# Flicker noise left by correlated double sampling: limits and scaling

## Premises and dimensions

**The quantity.** A readout amplifier has zero-mean input noise with the one-sided spectral density $K/f$. Variances are integrals over positive frequency $f$, so $K$ has the unit of a squared voltage. The noise passes a single pole with power response $1/[1+(f/f_c)^2]$, which runs continuously and is not reset. Correlated double sampling (CDS) forms $D=v(t+T)-v(t)$ from two instantaneous samples of the output $v$. To make $v$ stationary with finite variance, the spectrum is set to zero below a frequency $f_L$. The limit $f_L\to0$ is taken in the variance of $D$ unless $f_L$ is shown.

The difference multiplies each Fourier component by $e^{2\pi ifT}-1$, whose squared modulus is $4\sin^2\pi fT$. The flicker variance is therefore

$$\sigma_f^2=\int_0^\infty\frac{K}{f}\,\frac{4\sin^2\pi fT}{1+(f/f_c)^2}\,df. \tag{1}$$

Samples of the stationary process $D$ have the variance of $D$ itself, whatever the repetition rate of the pairs. Aliasing therefore calls for no further factor in (1).

**What dimensions decide.** The coefficient $K$ already has the unit of the answer, and $f_c$ and $T$ form one dimensionless group. With $u=f/f_c$,

$$\sigma_f^2=2{}K\,G(a),\qquad a=2\pi f_cT,\qquad G(a)=\int_0^\infty\frac{1-\cos au}{u(1+u^2)}\,du. \tag{2}$$

The group $a$ counts the time constants $1/(2\pi f_c)$ between the samples. Halving $T$ while doubling $f_c$ leaves the flicker variance unchanged.

**Why the pole is needed.** For a spectrum $K_\beta/f^\beta$, the same argument gives $K_\beta T^{\beta-1}$ times a function of $a$. At low frequency the integrand behaves as $f^{2-\beta}$, which is integrable for $\beta<3$. Without the pole, its high-frequency mean is proportional to $f^{-\beta}$, which is integrable for $\beta>1$. Flicker noise, $\beta=1$, meets the first condition and lies on the boundary of the second, where the divergence is logarithmic.

## One equation for both regimes

**Where Euler's constant enters.** For $a>0$, differentiation of (2) gives

$$G'=\int_0^\infty\frac{\sin au}{1+u^2}\,du,\qquad G''=\int_0^\infty\frac{u\cos au}{1+u^2}\,du.$$

The second integral converges uniformly for $a$ bounded away from zero, by Dirichlet's test. In $G-G''$ the cosine terms combine to $-\cos(au)/u$. Start the integral at a small $\delta$ and use the cosine integral $\operatorname{Ci}(z)=-\int_z^\infty(\cos x/x)\,dx=\gamma+\ln z+O(z^2)$, where $\gamma$ = 0.577 is Euler's constant. Then

$$G-G''=\lim_{\delta\to0}\left[\tfrac12\ln\left(1+\delta^{-2}\right)+\operatorname{Ci}(a\delta)\right]=\ln a+\gamma\equiv L. \tag{3}$$

**The closed form.** The homogeneous solutions of (3) are $e^{\pm a}$. The bound $|G'|\le\pi/2$ excludes exponential growth, and $G(0)=0$ fixes the remaining constant. With the exponential integral $\operatorname{Ei}(z)$, the principal value of $\int_{-\infty}^z(e^x/x)\,dx$,

$$G(a)=L-\tfrac12\left[e^{-a}\operatorname{Ei}(a)+e^{a}\operatorname{Ei}(-a)\right]. \tag{4}$$

Substitution confirms (3). Both exponential integrals approach $L$ as $a\to0$, so (4) vanishes there.

## Large $a$: wide band or long interval

**The logarithm and its corrections.** Write (3) as $G=L+G''$ and iterate. Each pass adds two derivatives of $\ln a$, giving $G\sim L+L''+L''''+\dots$, or

$$\sigma_f^2\sim{}2{}K\left[\ln(2\pi f_cT)+\gamma-\frac1{a^2}-\frac6{a^4}-\dots\right]. \tag{5}$$

The $n$th correction is $-(2n-1)!/a^{2n}$. Successive terms have the ratio $2n(2n+1)/a^2$, so the series is asymptotic and diverges at any fixed $a$. There is no term in $1/a$. The logarithmic form $2KL$ overestimates the variance by a fraction close to $1/(a^2L)$.

The variance is finite at every finite bandwidth but has no limit as $f_c\to\infty$. To leading order, each decade of $f_c$ or of $T$ adds $2{}K\ln10$, which is 4.61 times $K$.

**An equivalent band.** The logarithmic form can be written

$$2KL=2{}K\ln\frac{f_c}{f_0},\qquad f_0=\frac{e^{-\gamma}}{2\pi T}.$$

This is the variance of the difference of two uncorrelated samples, each carrying the noise $K/f$ between $f_0$ and $f_c$. The effective lower edge $f_0$ is 0.0894 times $1/T$.

**The constant depends on the filter.** A sharp cutoff at $f_c$ replaces $G$ by $\int_0^1(1-\cos au)\,du/u=L-\operatorname{Ci}(a)$, which also approaches $L$. Take any other power response $W(u)$ for which the following integrals converge absolutely:

$$c_W=\int_0^1\frac{W-1}{u}\,du+\int_1^\infty\frac{W}{u}\,du.$$

In its difference from the sharp cutoff, the cosine term vanishes as $a\to\infty$ by the Riemann–Lebesgue lemma. The variance thus approaches $2(L+c_W)K$. For one pole the two integrals are $-\tfrac12\ln2$ and $+\tfrac12\ln2$, so $c_W=0$. For two poles, both at $f_c$, $W=(1+u^2)^{-2}$ and $c_W=-\tfrac12$, which lowers the variance by $K$.

## Small $a$: narrow band or short interval

**A convergent series.** Let $H_m=1+\tfrac12+\dots+\tfrac1m$, with $H_0=0$, and define $b_n=a^{2n}(H_{2n}-L)/(2n)!$. Differentiating twice gives $b_n''=b_{n-1}$, and $b_0=-L$. The sum of the $b_n$ over $n\ge1$ therefore solves (3). Like $G$, it vanishes together with its first derivative at $a=0$, so it equals $G$. The factorials make it converge for all $a>0$. Its first terms give

$$\sigma_f^2=Ka^2\left(\tfrac32-L\right)+\frac{Ka^4}{12}\left(H_4-L\right)+\dots \tag{6}$$

**Why the law is not purely quadratic.** If $v$ had a finite mean-square slope, the variance would tend to that mean square times $T^2$. The spectrum of the slope, $K(2\pi f)^2/\{f[1+(f/f_c)^2]\}$, falls as $1/f$ above the pole, so its integral diverges logarithmically. The difference acts as a derivative up to frequencies of order $1/T$. The band from $f_c$ to that limit supplies the factor $\ln(1/a)$ in (6).

## The crossover in $a$

**Locating it.** The local exponent $s=aG'/G$ says how the variance scales with either $f_c$ or $T$. Equations (6) and (5) give

$$s-2\simeq-\frac1{\tfrac32-L}\quad(a\ll1),\qquad s\simeq\frac1L\quad(a\gg1).$$

Define the crossover by the midway value $s=1$. Equation (4) puts it at $a$ = 1.71, where $f_cT$ = 0.272.

**Where each limit can be used.** The first term of (6) falls short of the variance by the fraction 0.01 at $a$ = 0.307. The logarithmic form exceeds the variance by the same fraction at $a$ = 6.89. Because of the factor $2\pi$, that accuracy is already reached at $f_cT$ = 1.10. Below $a=e^{-\gamma}$ = 0.561 the logarithmic form is negative and cannot represent a variance.

## The low-frequency cutoff

**A small cutoff enters quadratically.** Put $x=2\pi fT$ and $x_L=2\pi f_LT$. The variance removed from (1) by the cutoff is

$$\Delta=2{}K\int_0^{x_L}\frac{1-\cos x}{x(1+x^2/a^2)}\,dx=\frac{Kx_L^2}{2}\left[1-x_L^2\left(\frac1{4!}+\frac1{2a^2}\right)+\dots\right].$$

The expansion requires $x_L\ll1$ and $x_L\ll a$. The bound $\Delta\le Kx_L^2/2$ holds for every cutoff, since $1-\cos x\le x^2/2$. A single sample, by contrast, has the variance

$$\sigma_1^2=\int_{f_L}^\infty\frac{K\,df}{f[1+(f/f_c)^2]}=\frac K2\ln\left(1+\frac{f_c^2}{f_L^2}\right),$$

which diverges as $f_L\to0$.

**A large cutoff makes CDS double the variance.** For $x_L\gg1$, the constant part of $1-\cos x$ gives $2\sigma_1^2$. Integrating the cosine part by parts gives the correction:

$$\sigma_f^2=2\sigma_1^2+\frac{2{}K\sin x_L}{x_L(1+x_L^2/a^2)}+O\!\left(\frac{K}{x_L^2}\right).$$

**The break-even point.** For $a\gg1$ and $x_L\ll1$, compare $2KG$ with $\sigma_1^2\simeq K\ln(f_c/f_L)$. CDS lowers the flicker variance when $f_L$ lies below

$$f_L^*\simeq f_c\,e^{-2G}\simeq\frac{e^{-2\gamma}}{4\pi^2f_cT^2}. \tag{7}$$

This threshold falls as the band widens, because the difference gains variance twice as fast per decade of $f_c$ as one sample does.

## The crossover with white noise

**A second group.** Add a white density $S_0$, uncorrelated with the flicker noise, and define the corner frequency $f_k=K/S_0$. The integral $\int_0^\infty\cos(au)\,du/(1+u^2)=\tfrac\pi2e^{-a}$ gives

$$\sigma_w^2=\pi S_0f_c\left(1-e^{-a}\right),\qquad\frac{\sigma_f^2}{\sigma_w^2}=\frac{4\kappa\,G(a)}{a(1-e^{-a})},\qquad\kappa=f_kT. \tag{8}$$

For large $a$ the white variance grows linearly with bandwidth. For small $a$ it is $S_0a^2(1-a/2+\dots)/(2T)$.

**Where the two are equal.** The ratio in (8) diverges as $2\kappa(\tfrac32-L)$ for $a\to0$ and vanishes as $4\kappa L/a$ for $a\to\infty$. It therefore passes through 1 for every $\kappa>0$, at a value $a_\times$ that obeys

$$a_\times\simeq\exp\left(\tfrac32-\gamma-\frac1{2\kappa}\right)\quad(\kappa\ll1),\qquad a_\times\simeq4\kappa(\ln a_\times+\gamma)\quad(\kappa\gg1).$$

In the second case the crossover bandwidth is $(2/\pi)f_k(\ln a_\times+\gamma)$, which exceeds the corner frequency by a logarithmic factor.

## The signal passes the same pole

**Narrowing the band has an optimum.** Let the signal be a step applied at the input just after the first sample. The second sample captures the fraction $1-e^{-a}$ of it. Referred to the step height, the flicker variance is

$$\sigma_{\rm ref}^2=\frac{2{}K\,G(a)}{(1-e^{-a})^2}. \tag{9}$$

For small $a$ this is $K(\tfrac32-L)(1+a+\dots)$, and for large $a$ it approaches $2KL$. It diverges at both ends and so has a minimum, at which $(e^a-1)G'=2G$. Numerical solution gives $a$ = 0.797 and a variance of 2.62 times $K$. With one pole and one sample pair, no choice of $f_c$ or $T$ goes below this floor.

**A settling requirement fixes the flicker noise.** If the unsettled fraction of the step is to be $\varepsilon$, then $a=\ln(1/\varepsilon)$. For $\ln(1/\varepsilon)\gg1$, equation (5) becomes

$$\sigma_f^2\simeq{}2{}K\left[\ln\ln\frac1\varepsilon+\gamma-\frac1{\ln^2(1/\varepsilon)}\right],$$

which does not contain $T$. The white variance at the same settling is $S_0a(1-\varepsilon)/(2T)$. Lengthening the interval thus reduces the white part alone, and flicker noise is the larger part beyond

$$T_\times=\frac{a(1-\varepsilon)}{4f_k\,G(a)}. \tag{10}$$

## Numbers for a gyroscope front end

**The amplifier.** The sample interval is $T$ = 2 µs. The model has the assumed parameters $\sqrt K$ = 10 µV, $f_k$ = 2 MHz and $f_c$ = 1 MHz, and all results below are the model's. Here $a$ = 12.57 and $G$ = 3.102, while the logarithmic form gives 3.108, too high by 0.21 %. The rms flicker residue is 24.9 µV, and the equivalent band starts at $f_0$ = 44.7 kHz.

The table applies (4) and (8) to this pole and to three other assumed pole frequencies.

| $f_c$ (MHz) | $a$ | $G$ | $L$ | $\sigma_f$ (µV) | $\sigma_w$ (µV) | $1-e^{-a}$ |
|---|---|---|---|---|---|---|
| 0.01 | 0.126 | 0.0237 | −1.50 | 2.18 | 0.431 | 0.118 |
| 0.1 | 1.26 | 0.690 | 0.806 | 11.7 | 3.35 | 0.715 |
| 1 | 12.6 | 3.10 | 3.11 | 24.9 | 12.5 | 1.000 |
| 10 | 126 | 5.41 | 5.41 | 32.9 | 39.6 | 1.000 |

Over the last decade of the table, the rms flicker noise rises by the factor 1.32 and the rms white noise by 3.16.

**The crossovers.** The point $s=1$ lies at $f_c$ = 136 kHz. With $\kappa$ = 4.0, white noise equals flicker noise at $f_c$ = 6.30 MHz. The chosen pole lies between these two, where flicker noise is logarithmic and is the larger part.

The pole frequency $f_c$ is varied in the figure, which shows $\sigma_f$, $\sigma_w$ and the step-referred flicker noise $\sigma_{\rm ref}$ of (9) at fixed $T$ = 2 µs, $\sqrt K$ = 10 µV and $f_k$ = 2 MHz. The flicker curve flattens beyond $s=1$, while the white curve goes on rising as $\sqrt{f_c}$ and overtakes it at 6.30 MHz. Narrowing the band lowers both, but it also shrinks the captured step, so $\sigma_{\rm ref}$ passes through a shallow minimum of 16.2 µV at 63.4 kHz.

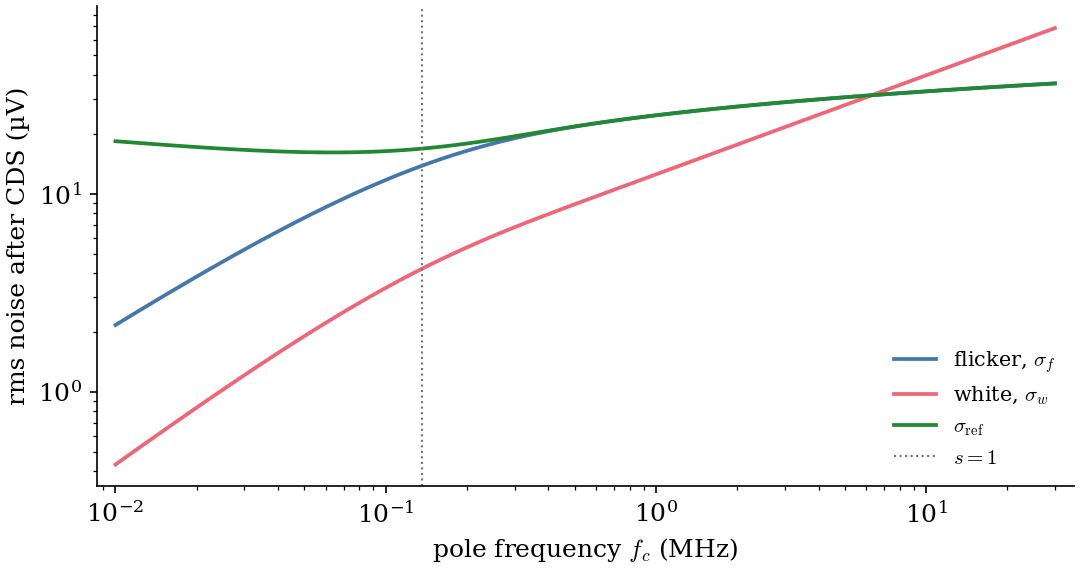

For an assumed cutoff $f_L$ = 1 Hz, one sample carries 37.2 µV rms of flicker noise, more than the difference does. That cutoff changes the CDS variance by a fraction of at most 1.3 × 10⁻¹¹. The break-even cutoff (7) is 2.02 kHz.

**Conversion to rotation rate.** Let a proof mass be driven as $X\cos\omega_dt$. Its sense coordinate $y$ is taken as undamped and, at a small constant rate $\Omega$, obeys $\ddot y+\omega_s^2y=2X\Omega\omega_d\sin\omega_dt$, where the right side is the Coriolis acceleration. The forced amplitude is

$$y_0=\frac{2X\Omega\omega_d}{\omega_s^2-\omega_d^2}.$$

Assume $X$ = 5 µm, $\omega_d/2\pi$ = 20 kHz and $\omega_s/2\pi$ = 21 kHz. The readout is modelled as delivering a step $gy_0$, constant during $T$, with an assumed gain $g$ = 1 mV/nm. One sample pair then has the displacement and rate uncertainties

$$\sigma_y=\frac{\sqrt{\sigma_f^2+\sigma_w^2}}{g(1-e^{-a})},\qquad\sigma_\Omega=\frac{\omega_s^2-\omega_d^2}{2X\omega_d}\,\sigma_y.$$

At $f_c$ = 1 MHz these are 27.9 pm and 2.06 °/s. Flicker noise alone gives 1.84 °/s.

**What a narrower band gains.** An assumed settling tolerance $\varepsilon$ = 0.001 allows the pole to be lowered to 0.550 MHz, where the single-pair uncertainty is 1.78 °/s. Equation (10) gives $T_\times$ = 0.347 µs, shorter than the interval in use. Lengthening $T$ at this tolerance can therefore remove less than half of the variance. The floor of (9) is reached at $f_c$ = 63.4 kHz and corresponds to 1.19 °/s of flicker noise per pair. For given mechanics and readout gain, lowering that floor requires a smaller $K$.